First-order filling of fixed oxide traps

**Statement and conventions**

A model HfO₂ layer of thickness d = 5 nm carries a constant injected electron current. The layer contains N electron traps per unit area, counted through its whole thickness. Each trap holds at most one electron, all traps are empty at time t = 0, and no trap is created, removed or emptied afterwards.

The current density J is taken as a positive magnitude, and q is the positive elementary charge. The injected fluence P is the number of electrons per unit area that have entered the layer. At constant current it is

P = Jt/q. (1)

The capture cross-section s is defined by the directed electron flux: an empty trap in a flux f, in electrons per area and time, captures at the rate sf. The density of filled traps per unit area is n.

The result to be derived is

n = N[1 − exp(−sP)], (2)

with the initial capture probability per injected electron

dn/dP at P = 0 equal to Ns. (3)

Both equations hold to leading order in the dimensionless number Ns, which is the premise of small capture probability. The product sP need not be small. Differentiating (2) gives dn/dP = sN exp(−sP) = s(N − n). The filling is therefore of first order in the density of empty traps.

Two derivations follow. The first balances electrons in a continuous layer and solves differential equations. The second counts the hits of single electrons on single traps and uses no differential equation. Each one ends with bounds that show how the smallness of Ns enters.

**First derivation: electron balance through the layer**

Let x be the depth measured from the injecting interface, so that 0 ≤ x ≤ d. The traps have a volume density ν(x), whose integral from 0 to d is N. The profile ν(x) is otherwise arbitrary. Let m(x,t) be the volume density of filled traps, f(x,t) the electron flux at depth x, and Φ(x,t) the fluence that has passed depth x since t = 0. Then ∂Φ/∂t = f, and Φ(0,t) = P.

Step 1: local filling. The density of empty traps at depth x is ν − m, and each captures at the rate sf. Hence

∂m/∂t = s(∂Φ/∂t)(ν − m). (4)

To integrate (4), consider the product (ν − m)exp(sΦ). With s constant and ν independent of time, its time derivative is

exp(sΦ)[−∂m/∂t + s(∂Φ/∂t)(ν − m)] = 0,

where the bracket vanishes by (4). The product keeps its initial value ν, because m = 0 and Φ = 0 at t = 0. Therefore

m = ν[1 − exp(−sΦ)]. (5)

This is a local law. It contains the fluence at depth x, which can be smaller than the injected fluence P because electrons are captured on the way.

Step 2: conservation of electrons. In a slice between x and x + dx, the electrons that enter but do not leave are those captured there. Mobile electrons in transit are left out of this count by premise. Integrated from the start of injection, the balance reads

∂Φ/∂x = −m = −ν[1 − exp(−sΦ)]. (6)

Step 3: solution in depth. Define u = exp(sΦ) − 1. Equation (6) gives

∂u/∂x = s exp(sΦ) ∂Φ/∂x = −sν[exp(sΦ) − 1] = −sνu. (7)

This equation is linear in u. At the entrance u = exp(sP) − 1. Integration through the layer replaces ν by its integral N, so that at x = d

exp[sΦ(d)] = 1 + [exp(sP) − 1]exp(−Ns). (8)

Step 4: total captured density. Integrating (6) from 0 to d shows that n, the depth integral of m, equals P − Φ(d). Inserting (8) gives

n = P − (1/s) ln{1 + [exp(sP) − 1]exp(−Ns)}. (9)

Now set

g = 1 − exp(−sP) and h = 1 − exp(−Ns).

The argument of the logarithm in (9) can be written as

exp(sP){exp(−sP) + g exp(−Ns)} = exp(sP){1 − g + g(1 − h)} = exp(sP)(1 − gh).

The term P in (9) cancels, and

n = −(1/s) ln(1 − gh). (10)

Equation (10) is the solution of the continuous model for any positive Ns. It does not depend on the shape of ν(x).

Step 5: small capture probability. For an upper bound, regard −ln(1 − gh) as a function of g between 0 and 1. Its second derivative, h²/(1 − gh)², is positive, so the function is convex. It is 0 at g = 0, and at g = 1 it is −ln(1 − h) = Ns. A convex function lies on or below the chord between two of its points, so −ln(1 − gh) ≤ gNs.

For a lower bound, use −ln(1 − gh) ≥ gh and h ≥ Ns − (Ns)²/2. The second inequality follows by integrating exp(−z) ≥ 1 − z from z = 0 to z = Ns. Together the bounds give

Ng(1 − Ns/2) ≤ n ≤ Ng. (11)

For every fluence, the value Ng thus exceeds n by at most the fraction Ns/2 of Ng. As Ns tends to zero at fixed sP, n/N tends to g, which is (2).

How far does the continuous solution (10) fall below (2) when Ns is not small? The filled fraction n/N is plotted against sP from (10), with Ns held at 1 and at 3, and from (2). The curve for the larger Ns lies lower, while all three approach complete filling at large sP.

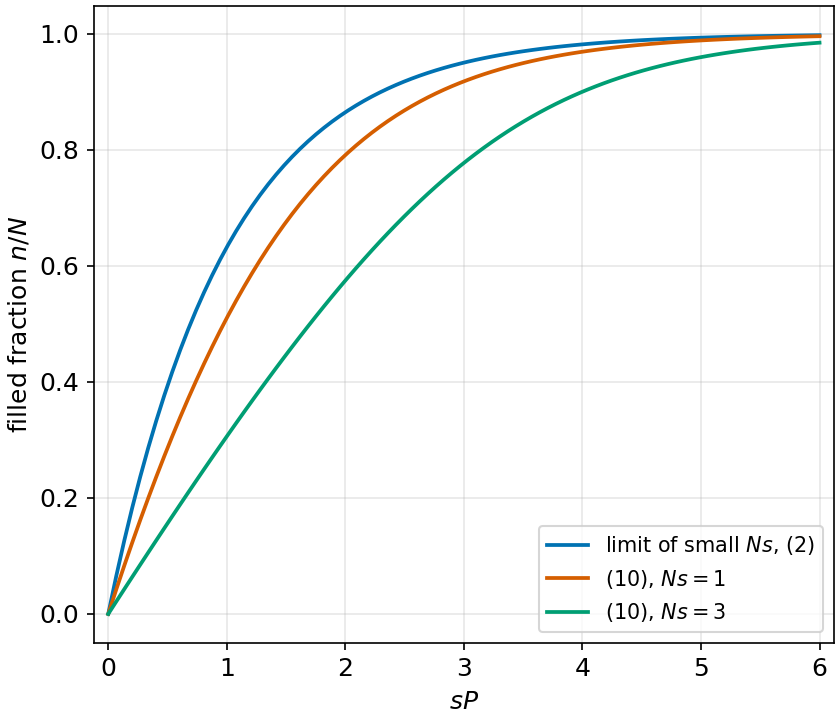

Step 6: initial capture probability. Differentiating (10) with respect to P gives

dn/dP = h exp(−sP)/(1 − gh).

At P = 0, g is zero and the derivative is h = 1 − exp(−Ns). This is the probability that an electron is captured while all traps are empty. It lies between Ns(1 − Ns/2) and Ns, so its leading term is Ns, which is (3).

**Second derivation: counting hits on single traps**

Take a finite area A of the layer with K = NA traps. Opposite edges of the area are identified, so that no trap is cut by an edge. Each trap is represented by a disc of area s and radius r, with πr² = s, lying parallel to the interfaces. The lateral positions of the disc centres are independent and uniformly distributed over A. Their depths are arbitrary.

Electrons enter one after another. Each follows a straight line normal to the interfaces, and its lateral position is uniformly distributed over A and independent of all others. An electron that meets an empty disc is captured by it. An electron that meets a filled disc passes through. After M = PA electrons the injected fluence is P.

Step 1: one isolated trap. Call a trap isolated if no other centre lies within the lateral distance 2r of its own. Its disc then overlaps no other disc in projection. An electron directed at the disc cannot be intercepted by another trap, and so it reaches the disc.

The probability that one electron is directed at the disc is s/A, and the probability that it is not is 1 − s/A. The electrons are independent, so the disc is missed by all M electrons with probability (1 − s/A)^M. Since no emission occurs, the trap is filled if at least one electron was directed at it. Its filling probability is

p = 1 − (1 − s/A)^M. (12)

Step 2: traps that are not isolated. The circle of radius 2r around a centre has area 4s. The expected number of other centres in it is (K − 1)4s/A, which is less than 4Ns. The probability of finding at least one centre there cannot exceed this expected number. Hence the expected number K′ of isolated traps satisfies

K′ ≥ K(1 − 4Ns). (13)

A trap that is not isolated can lose electrons to a trap in front of it. It can be filled only after at least one electron has been directed at its disc, so its filling probability is at most p.

Step 3: all traps. Let ⟨F⟩ be the expected number of filled traps. Expectations add whether or not the traps fill independently. The isolated traps contribute K′p, and the others contribute between 0 and (K − K′)p. With (13),

Kp(1 − 4Ns) ≤ ⟨F⟩ ≤ Kp. (14)

Step 4: large area. Let A grow at fixed N, s and P. With M = PA,

M ln(1 − s/A) = PA[−s/A − s²/(2A²) − …] → −sP.

Hence p → 1 − exp(−sP). Dividing (14) by A gives, for the expected filled density n,

N[1 − exp(−sP)](1 − 4Ns) ≤ n ≤ N[1 − exp(−sP)]. (15)

As Ns tends to zero, both bounds give (2).

Step 5: initial capture probability. Set M = 1 in (12), which gives p = s/A and Kp = Ns. After a single electron, the expected number of filled traps is the probability that this electron was captured. By (14) this probability lies between Ns(1 − 4Ns) and Ns. Its leading term is Ns, which is (3).

Step 6: spread about the expected value. Hold the trap positions fixed and let K₀ be the number of isolated traps in this arrangement. The probability that two given isolated traps are both empty is (1 − 2s/A)^M, because their discs are disjoint. The product of their separate probabilities of being empty is (1 − s/A)^(2M). Since

(1 − s/A)² = 1 − 2s/A + s²/A² > 1 − 2s/A,

the covariance of the two events is negative. The variance of the number of filled isolated traps is therefore at most the sum of the single variances p(1 − p), and hence at most K₀/4. The standard deviation of their filled fraction is at most 1/(2√K₀). It tends to zero as K₀ grows, so the filled fraction of isolated traps in one large sample approaches p.

**The model layer at constant current**

Inserting (1) into (2) gives

n(t) = N[1 − exp(−t/τ)], with τ = q/(Js). (16)

The time constant contains the current density and the cross-section but not N. The trap density sets the final value, and the initial slope dn/dt = NsJ/q contains all three quantities.

Let the model layer have an assumed trap density N = 2 × 10¹² cm⁻² and an assumed cross-section s = 2 × 10⁻¹⁵ cm². The injected current density is J = 10⁻⁶ A/cm², and the stress lasts 100 s. The following values belong to this model.

- The initial capture probability is Ns = 0.00400.
- The time constant is τ = 80.1 s, and half of the traps are filled after τ ln 2 = 55.5 s.
- At the end of the stress the fluence is P = 6.24 × 10¹⁴ cm⁻², and sP = 1.25.
- Equation (2) gives n = 1.43 × 10¹² cm⁻², a filled fraction of 0.713.
- The capture probability of an electron injected at that moment is Ns exp(−sP) = 0.00115.

The bounds can be evaluated for the same layer. In the first derivation, the value from (2) exceeds that from (10) by at most the fraction Ns/2 = 0.00200 of the former. Direct evaluation gives the fraction 5.74 × 10⁻⁴. In the second derivation, the corresponding bound is 4Ns = 0.0160.

If the traps are spread uniformly in depth, then ν = N/d = 4.00 × 10¹⁸ cm⁻³. While all traps are empty, (4) and the electron balance give ∂f/∂x = −sνf, so the flux decays over the length 1/(sν) = d/(Ns) = 1250 nm. The premise Ns ≪ 1 is the same as the premise that d is much smaller than this length.

For an area A = 10⁻⁸ cm², the model contains K = 20000 traps and receives M = 6.24 × 10⁶ electrons during the stress. Since K₀ ≤ K, the standard deviation of the number of filled isolated traps is at most √K/2 = 70.7.

**What each route assumes**

Both routes share these premises:

- The number of traps is fixed, each trap takes one electron, and all are empty at the start.
- There is no emission, so a filled trap stays filled.
- All traps have the same cross-section, and it stays constant during filling. In the first route this is used when exp(sΦ) is differentiated without a term from a changing s. In the second it gives every electron the same hit probability s/A.
- Every injected electron crosses the layer once unless it is captured.
- The capture probability is small, Ns ≪ 1.

The first route assumes in addition:

- Filled traps and electrons are described by continuous densities.
- At each depth, the flux meets filled and empty traps in proportion to their local densities. Lateral correlations between traps at different depths are left out.
- Mobile electrons in transit are left out of the balance.

It needs neither a shape for the capture region nor straight electron paths. Small Ns enters at the end, where it makes the fluence nearly equal at all depths: by (11), P − Φ(d) = n ≤ NsP, since g ≤ sP.

The second route assumes in addition:

- Electrons arrive independently, with uniformly distributed lateral positions, and move along straight normal paths.
- Each trap captures through a sharp disc of area s.
- The trap positions are laterally independent and uniformly distributed.
- The area is large, so that (1 − s/A)^M can be replaced by exp(−sP).

It needs no continuous density and no rate equation. Small Ns enters through geometry, since it makes the expected fraction of traps with overlapping discs small.

Neither route uses a constant current to obtain (2), because the filling depends on the number of injected electrons. Constant current enters through (1) and turns the exponential in fluence into the exponential in time of (16).